\section*{Morlet transform of the double-electron feature at the La L$_3$ edge of La$_2$O$_3$}

\subsection*{Question}

An absorption spectrum of La$_2$O$_3$ is recorded above the La L$_3$ edge. Besides the ejection of a single $2p_{3/2}$ electron, the photon can excite a second electron of the same atom. In the model spectrum this double-electron process adds a bump to the EXAFS function $\chi(k)$, where $k=\sqrt{2m_e\varepsilon}/\hbar$ and $\varepsilon$ is the photon energy above the edge. The bump is
\begin{equation}
\chi_d(k)=B\exp\!\left[-\frac{(k-k_d)^2}{2w^2}\right],\qquad w=\frac{m_e\Delta}{\hbar^2k_d}.
\end{equation}
Its centre lies at an assumed energy $\varepsilon_d=$ 115 eV, and its Gaussian width parameter in energy is an assumed $\Delta=$ 10 eV. The expression for $w$ linearises $k(\varepsilon)$ at the centre.

The spectrum is analysed with the wavelet
\begin{equation}
\psi(x)=e^{i\eta x}e^{-x^2/2s^2},\qquad a=\frac{\eta}{2r},
\end{equation}
and the transform
\begin{equation}
W(k,r)=\frac1a\int_{-\infty}^{\infty}\chi(k')\,\psi^*\!\left(\frac{k'-k}{a}\right)dk' .
\end{equation}
The settings are $\eta=$ 8 and $s=$ 1, both dimensionless, and $r>0$. The prefactor $1/a$ is part of the convention.

Compiled values for A-type La$_2$O$_3$ are the lattice constants $a_{\rm hex}=$ 3.934~\AA\ (300 K, Santana 2016) and $c_{\rm hex}=$ 6.13~\AA\ (room temperature presumed, Rustad 2011), and the bulk modulus $K=$ 113 GPa (300 K, Santana 2016). A lattice translation carries a La atom into another La atom, so both lattice constants are La--La distances. The transform is first read at $r=a_{\rm hex}$.

Predict the sign of each response by reasoning, then calculate its size. Each change starts from the original state.

\begin{enumerate}
\item[(a)] $\eta$ is doubled at fixed $s$.
\item[(b)] The transform is read at $r=c_{\rm hex}$.
\item[(c)] The energy width $\Delta$ of the feature is halved.
\item[(d)] The energy $\varepsilon_d$ is doubled at fixed $\Delta$.
\item[(e)] A hydrostatic pressure of 2 GPa is applied.
\item[(f)] $\eta$ is made ten times larger, as a step towards the limit $\eta s\to\infty$.
\end{enumerate}

\subsection*{Results needed for all parts}

\textbf{Resolution.} Let $q=\eta s$ and $L=sa=q/(2r)$. The squared modulus of the wavelet centred at $k$ is $\exp[-(k'-k)^2/L^2]$, whose variance is $L^2/2$. Its Fourier transform, taken with the factor $e^{-2ir'k'}$, has a squared modulus proportional to $\exp[-4L^2(r'-r)^2]$, whose variance is $1/(8L^2)$. The rms widths are therefore
\begin{equation}
\delta k=\frac{\eta s}{2\sqrt2\,r},\qquad
\delta r=\frac{r}{\sqrt2\,\eta s},\qquad
\delta k\,\delta r=\frac14 .
\end{equation}
The conjugate variables are $k$ and $2r$. Their widths have the product $\delta k\,\delta(2r)=1/2$, which is the lower bound of the uncertainty relation. These widths belong to the wavelet and do not depend on the spectrum.

\textbf{Gaussian envelope.} Take the signal $A\exp[-(k-k_0)^2/2\sigma^2]\,e^{2iRk}$. With $R>0$ it represents the positive-frequency part of a shell at distance $R$ whose scattering phase is constant. With $R=0$ it represents the bump. Completing the square in the transform integral gives, with $V=\sigma^2+L^2$ and $\kappa=k-k_0$,
\begin{equation}
|W|=|A|\sqrt{2\pi}\,\frac{s\sigma}{\sqrt V}
\exp\!\left[-\frac{\kappa^2}{2V}-\frac{2(R-r)^2\sigma^2L^2}{V}\right],
\end{equation}
\begin{equation}
\arg W=\arg A+2Rk-2(R-r)\,\kappa\,\frac{L^2}{V}.
\end{equation}
Define the ridge as the set of points where the local frequency $\partial_k\arg W$ equals the analysing frequency $2r$. The difference of the two is
\begin{equation}
\partial_k\arg W-2r=2(R-r)\frac{\sigma^2}{\sigma^2+L^2},
\end{equation}
so the ridge of a shell is the straight line $r=R$. Along it $|W|^2$ is a Gaussian in $k$ with variance $(\sigma^2+L^2)/2$. For the bump, $R=0$, and the condition has no solution at $r>0$. A maximum that the bump produces at positive $r$ is therefore not a ridge point.

\textbf{Height of the feature.} Put $R=0$, $\sigma=w$ and $k=k_d$, and let $x=2wr$. The relative height $H=|W|/B$, for $B>0$, becomes
\begin{equation}
H=\sqrt{2\pi}\,s\,\frac{x}{\sqrt{x^2+q^2}}
\exp\!\left[-\frac{x^2q^2}{2(x^2+q^2)}\right].
\end{equation}
The width of the feature and the distance enter through their product. The logarithmic slope is
\begin{equation}
\frac{d\ln H}{d\ln x}=\frac{q^2\left[q^2-(q^2-1)x^2\right]}{(x^2+q^2)^2}.
\end{equation}
For $q>1$ the height rises up to one maximum and then falls. The maximum lies at
\begin{equation}
r_m=\frac{q}{2w\sqrt{q^2-1}},\qquad H_m=\frac1\eta\sqrt{\frac{2\pi}{e}} .
\end{equation}
Its position depends on the width of the feature, whereas its height does not.

\textbf{Original state.} The feature is centred at $k_d=$ 5.49~\AA$^{-1}$ with $w=$ 0.239~\AA$^{-1}$. At $r=a_{\rm hex}$ the resolution is $\delta k=$ 0.719~\AA$^{-1}$ and $\delta r=$ 0.348~\AA. The feature has its maximum at $r_m=$ 2.11~\AA, below $a_{\rm hex}$. At the La--La distance its height is $H=$ 0.108, compared with $H_m=$ 0.190 at the maximum.

\subsection*{(a) Doubling $\eta$}

\textbf{Reasoning.} At fixed $r$ a larger $\eta$ means a larger scale $a$, hence a longer window in $k$. Thus $\delta k$ doubles and $\delta r$ halves. The feature is spread over a wider range of $k$, so two opposite responses must be distinguished: at the centre it loses height, and far from the centre it gains.

The place where the sign changes follows from the slope with respect to $L^2$ at fixed $s$ and $r$:
\begin{equation}
\frac{\partial\ln|W|}{\partial L^2}=
\frac{\kappa^2-\kappa_c^2}{2(w^2+L^2)^2},\qquad
\kappa_c^2=w^2+L^2+4r^2w^4 .
\end{equation}
At $\kappa=0$ the slope is negative for every $L$. For a finite change, $\kappa_c$ grows with $L$. If $|\kappa|$ exceeds the final $\kappa_c$, it exceeds $\kappa_c$ during the whole change, and the response is positive.

To leading order in $1/q$ the height at the centre is proportional to $1/\eta$ at fixed $x$, so a factor of one half is expected there.

\textbf{Calculation.} The new widths are $\delta k=$ 1.44~\AA$^{-1}$ and $\delta r=$ 0.174~\AA. The rms width in $k$ of the feature's $|W|^2$ grows from 0.739 to 1.45~\AA$^{-1}$. This is less than a doubling, because the intrinsic contribution $w^2/2$ stays fixed.

The height at the centre falls from 0.108 to 0.0512, a factor of 0.476. At a distance $\kappa=$ 3~\AA$^{-1}$ from the centre, the final $\kappa_c$ is 2.10~\AA$^{-1}$, so a rise is predicted. The relative modulus $|W|/B$ there rises from 0.00174 to 0.0175, a factor of 10.1. The finer distance resolution is thus paid for by a feature that reaches further along the La--La line.

\subsection*{(b) Reading at the longer La--La distance}

\textbf{Reasoning.} A larger $r$ selects a higher frequency and a smaller scale. The wavelet keeps its shape, so its window in $k$ shrinks in proportion to $1/r$. Hence $\delta k$ falls and $\delta r$ rises, each by the ratio of the two distances. Both distances lie above $r_m$, on the falling side of $H$, so the height of the feature decreases.

\textbf{Calculation.} The factor for $\delta k$ is $a_{\rm hex}/c_{\rm hex}=$ 0.642, and the factor for $\delta r$ is 1.56. The new values are $\delta k=$ 0.461~\AA$^{-1}$ and $\delta r=$ 0.542~\AA. The height of the feature falls to 0.0196, which is 0.183 of its original value.

At the longer distance the feature is therefore both lower at its centre and more narrowly confined in $k$. The price is a coarser distance scale.

\subsection*{(c) Halving the energy width of the feature}

\textbf{Reasoning.} Neither $\delta k$ nor $\delta r$ contains $w$, so the resolution does not respond. The feature itself becomes narrower in $k$ and therefore extends to higher frequencies. Since $r_m$ is proportional to $1/w$, the maximum moves outward to twice its distance, while $H_m$ stays the same.

At fixed $r$ the change halves $x$. To leading order in $1/q$, $H$ is proportional to $x\,e^{-x^2/2}$, and the ratio of new to old height is
\begin{equation}
\frac{H'}{H}\simeq\frac12\exp\!\left(\frac{3x^2}{8}\right).
\end{equation}
It exceeds one when $x^2>(8/3)\ln2$, that is, for $x$ above 1.36. The original state has $x=$ 1.88, so the height at $a_{\rm hex}$ rises even though the bump has lost half its area.

\textbf{Calculation.} The maximum moves from 2.11 to 4.22~\AA, from below the La--La distance to above it. The leading-order ratio is 1.88. The full formula gives a rise from 0.108 to 0.189, a factor of 1.76. The narrower bump still has no ridge point at $r>0$.

\subsection*{(d) Doubling the energy of the feature}

\textbf{Reasoning.} The centre $k_d$ grows by $\sqrt2$. The same energy width corresponds to a smaller width in $k$, since $w\propto1/k_d$. The feature therefore narrows by $\sqrt2$, and $r_m$ grows by $\sqrt2$. The resolution is unchanged, because it depends on $r$ and not on the position along $k$.

The new $r_m$ is still below $a_{\rm hex}$. Throughout the change $x$ decreases towards the maximum of $H$ without reaching it, so the height at $a_{\rm hex}$ increases.

\textbf{Calculation.} The centre moves to 7.77~\AA$^{-1}$ and the width falls to 0.169~\AA$^{-1}$. The maximum moves to $r_m=$ 2.98~\AA. The height at the La--La distance rises from 0.108 to 0.174, a factor of 1.62.

Halving $\Delta$ and doubling $\varepsilon_d$ both narrow the bump in $k$ and so move the maximum of $H$ outward at unchanged height $H_m$. The plot shows this for $H$ at $k=k_d$ as a function of $r$, with $\eta=$ 8 and $s=$ 1 held fixed. At $a_{\rm hex}$ the original curve and the one for doubled $\varepsilon_d$ are already falling, whereas the one for halved $\Delta$ is still rising.

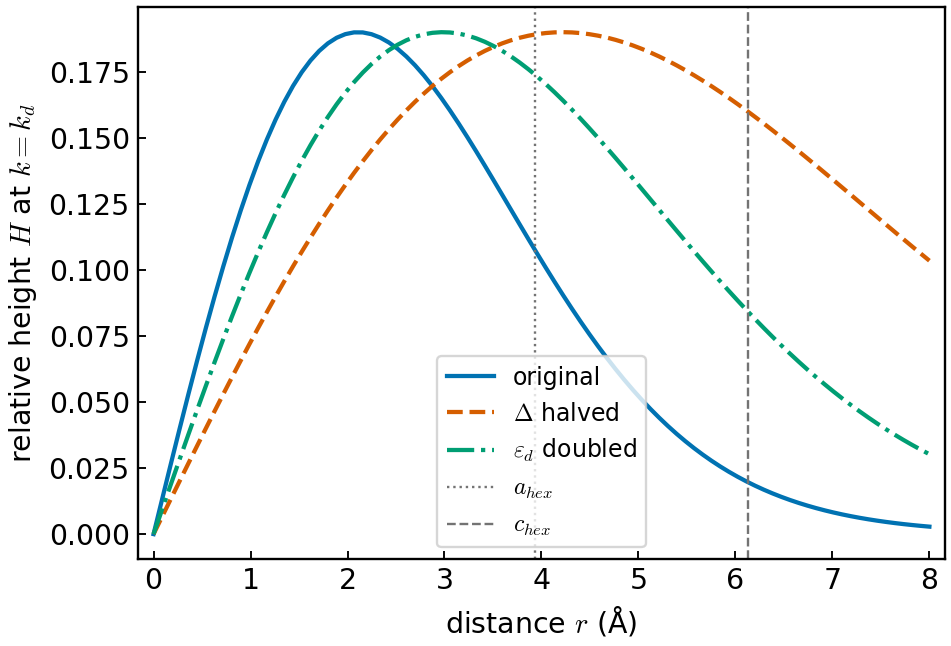

\subsection*{(e) Applying pressure}

\textbf{Reasoning.} Assume an equal linear strain in all directions, a constant bulk modulus, and a feature whose $B$, $\varepsilon_d$ and $\Delta$ do not respond to pressure. To first order in $p/K$,
\begin{equation}
\frac{\Delta R}{R}=-\frac{p}{3K}.
\end{equation}
The La--La ridge follows $r=R$ and moves inward, whereas $r_m$ stays in place. Read on the moving ridge, $\delta k$ rises and $\delta r$ falls by the same relative amount to first order. The feature becomes higher on the ridge, because the ridge moves towards $r_m$.

The displacement in units of the distance resolution is
\begin{equation}
\frac{|\Delta R|}{\delta r}=\frac{\sqrt2\,\eta s\,p}{3K}.
\end{equation}
Here $\delta r$ is the original width. The ratio is independent of the distance, since displacement and resolution are both proportional to $R$.

\textbf{Calculation.} The strain is 0.590\% in magnitude. The ridge moves inward by 0.0232~\AA, which is 0.0667 of $\delta r$. With the logarithmic slope −2.22 at the original point, the first-order rise of $H$ is 1.31\%. Evaluating $H$ at the shortened distance gives 1.31\%.

\subsection*{(f) Towards the Fourier transform}

\textbf{Reasoning.} As $\eta s$ grows at fixed $s$ and $r$, the window length $L$ grows without bound. The Gaussian factor of the wavelet tends to one across the feature, and what remains under the integral is $e^{-2irk'}$ apart from a phase independent of $k'$. Hence
\begin{equation}
\lim_{\eta s\to\infty}a|W(k,r)|=
\left|\int_{-\infty}^{\infty}\chi_d(k')e^{-2irk'}dk'\right|
=B\sqrt{2\pi}\,w\,e^{-2r^2w^2}.
\end{equation}
The right-hand side does not contain $k$. The response is a loss of position along $k$ and a gain in distance resolution. The limit also decreases steadily with $r$: the maximum at $r_m$ arises from the prefactor $1/a=2r/\eta$ and is absent from the Fourier transform.

\textbf{Calculation.} Compare $a|W|$ with its Fourier limit at $\kappa=$ 3~\AA$^{-1}$ from the centre of the feature. The ratio is 0.0173 in the original state and 0.958 after the tenfold increase. Meanwhile $\delta k$ has grown to 7.19~\AA$^{-1}$ and $\delta r$ has fallen to 0.0348~\AA.

\subsection*{Summary of the responses}

The height $H$ refers to $k=k_d$ and to the distance at which the transform is read.

\begin{center}
\begin{tabular}{lccc}
State & $\delta k$ (\AA$^{-1}$) & $\delta r$ (\AA) & $H$\\
\hline
original & 0.719 & 0.348 & 0.108\\
(a) $\eta$ doubled & 1.44 & 0.174 & 0.0512\\
(b) read at $c_{\rm hex}$ & 0.461 & 0.542 & 0.0196\\
(c) $\Delta$ halved & 0.719 & 0.348 & 0.189\\
(d) $\varepsilon_d$ doubled & 0.719 & 0.348 & 0.174\\
(e) pressure applied & 0.723 & 0.346 & 0.109\\
(f) $\eta$ tenfold & 7.19 & 0.0348 & 0.0101
\end{tabular}
\end{center}

In every row $\delta k\,\delta r=1/4$. Changes of the wavelet or of the distance trade one width against the other, while changes of the feature alter its height and leave both widths untouched.